Screening between two gates: the assumption of zero film thickness

The thin-sheet result

An electron sheet lies at z = 0 between grounded ideal metal gates at z = ±d, in a dielectric of permittivity ε_d. Units are SI, permittivities are absolute, and e is the elementary charge. We take the response to be static, linear and local in the plane: a potential energy U of in-plane wave number q changes the sheet density by δn = −DU, where D = ∂n/∂μ is the thermodynamic density of states.

Let a sheet charge of amplitude σ produce the potential g(q)σ at the electrons. An external potential energy U_ext then gives U = U_ext + e²g δn, so U = U_ext/ε(q) with

ε(q) = 1 + e²D g(q).   (1)

In the dielectric the potential obeys φ″ = q²φ and vanishes at the gates, so it is proportional to sinh[q(d − |z|)]. Gauss's law at the sheet, 2ε_d q coth(qd) φ(0) = σ, gives

g₀ = tanh(qd)/(2ε_d q),   ε_thin(q) = 1 + e²D tanh(qd)/(2ε_d q).   (2)

As q → 0, ε_thin tends to the finite value 1 + e²Dd/(2ε_d).

Where zero thickness enters

Equation (2) uses the assumption twice. All electrons were assigned the same potential φ(0), and Gauss's law was applied to a box of no height, through whose sides no flux passes.

To drop it, let a film of permittivity ε_s fill |z| < t/2. We keep a dielectric thickness d on each side, so the gates move to ±(d + t/2). The electrons occupy the lowest subband of an infinite square well, and their profile is held fixed. With u = z/t, the charge density is σw(u)/t, where

w(u) = 2cos²(πu) = 1 + cos(2πu).

To first order in the potential, the subband shifts by the potential energy averaged over w. Equation (1) therefore holds with U, U_ext and g understood as such averages.

The film of finite thickness

Define x = qt and b = (ε_s/ε_d) tanh(qd), and write φ = σt f(u)/ε_s inside the film. Poisson's equation and the continuity of φ and of the normal displacement become

−f″ + x²f = w,   f′(1/2) = −(x/b) f(1/2),

with f even in u. The solution is

f = 1/x² + cos(2πu)/(x² + 4π²) − 4π² cosh(xu)/[x²(x² + 4π²)(cosh(x/2) + b sinh(x/2))].   (3)

Multiplying by w and integrating from −1/2 to 1/2 gives

g = (t/ε_s) [1/x² + 1/(2(x² + 4π²)) − 32π⁴/(x³(x² + 4π²)²(coth(x/2) + b))].   (4)

The first correction

Expand at fixed q and d, for x ≪ 1 and bx/2 ≪ 1, using

1/(coth(x/2) + b) = x/2 − bx²/4 + (b²/8 − 1/24)x³ + O(x⁴),
32π⁴/(x² + 4π²)² = 2 − x²/π² + O(x⁴).

The 1/x² terms cancel, and the bracket in (4) becomes b/(2x) + C − b²/4 + O(x), with

C = 1/12 + 5/(8π²) = 0.1467.

The term b/(2x) reproduces g₀, so

g = g₀ + Ct/ε_s − ε_s t q²g₀² + O(t²).   (5)

The two corrections match the two uses of the assumption.

The positive term comes from the variation of the potential across the film. At q = 0 the displacement inside is σQ(u), with Q = u + sin(2πu)/(2π). The integral of Q² across the film equals C, so the film stores an extra energy σ²Ct/(2ε_s) per area. This raises g and strengthens the screening.

The negative term comes from flux along the film. For a potential uniform across the film, this flux adds ε_s t q²φ to the left side of Gauss's law. Then 1/g₀ becomes 1/g₀ + ε_s t q², which to first order gives the negative term in (5) and weakens the screening.

The two terms cancel at the wave number q* given by

tanh(q*d) = 2√C ε_d/ε_s,

which has a solution when the right side is below 1. As q → 0, both b and the remainder O(x) vanish, so (4) tends to

g(0) = d/(2ε_d) + Ct/ε_s.

For the fixed profile, this limit has no terms of higher order in t.

Size for a silicon film

Take d = 20 nm and ε_s = 11.7 ε₀, where ε₀ is the vacuum permittivity (compiled value for silicon at 300 K, Ioffe Institute). We assume t = 4 nm, ε_d = 4 ε₀ and D = 10¹⁴ eV⁻¹ cm⁻². The numbers below belong to this model. The last column is the relative change of ε − 1, which by (1) is independent of D.

q (nm⁻¹) | bx/2 | ε_thin | ε from (5) | ε from (4) | g/g₀ − 1 from (4)
0 | 0 | 46.2 | 47.1 | 47.1 | 2.0 %
0.01 | 0.012 | 45.6 | 46.0 | 46.0 | 0.9 %
0.02 | 0.044 | 44.0 | 43.0 | 43.0 | -2.3 %
0.05 | 0.22 | 35.5 | 28.7 | 29.9 | -16.3 %
0.1 | 0.56 | 22.8 | 11.4 | 15.4 | -33.8 %

At q = 0 the thickness raises ε − 1 by the fraction 2Cε_d t/(ε_s d), or 2.0 %. The first correction changes sign at q* = 0.0134 nm⁻¹. At q = 0.05 nm⁻¹ it lowers ε − 1 by 19.6 %, against 16.3 % from (4). At q = 0.1 nm⁻¹, where bx/2 exceeds 1/2, it overstates the reduction: 52.2 % against 33.8 %.

The competition between the two corrections in (5) shows in the relative change g/g₀ − 1, plotted against q from (4) and from (5) for d = 20 nm, t = 4 nm, ε_s = 11.7 ε₀ and ε_d = 4 ε₀. At small q the variation of the potential across the film dominates, and both curves level off at 2.0 %. Beyond about q* = 0.0134 nm⁻¹ the flux along the film makes the screening weaker than that of the thin sheet, and (5) falls increasingly below (4) as bx/2 grows.

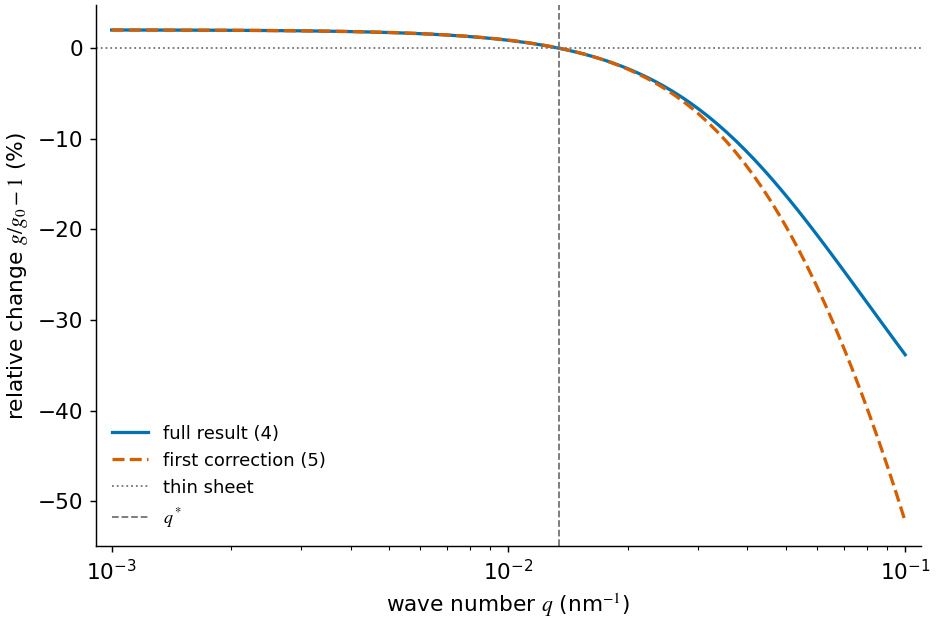

By the golden rule, an elastic scattering rate at wave-number transfer q is proportional to |U_ext|²/ε(q)². For the same U_ext, replacing (2) by the result from (4) multiplies that rate by 0.962 as q → 0 and by 2.19 at q = 0.1 nm⁻¹.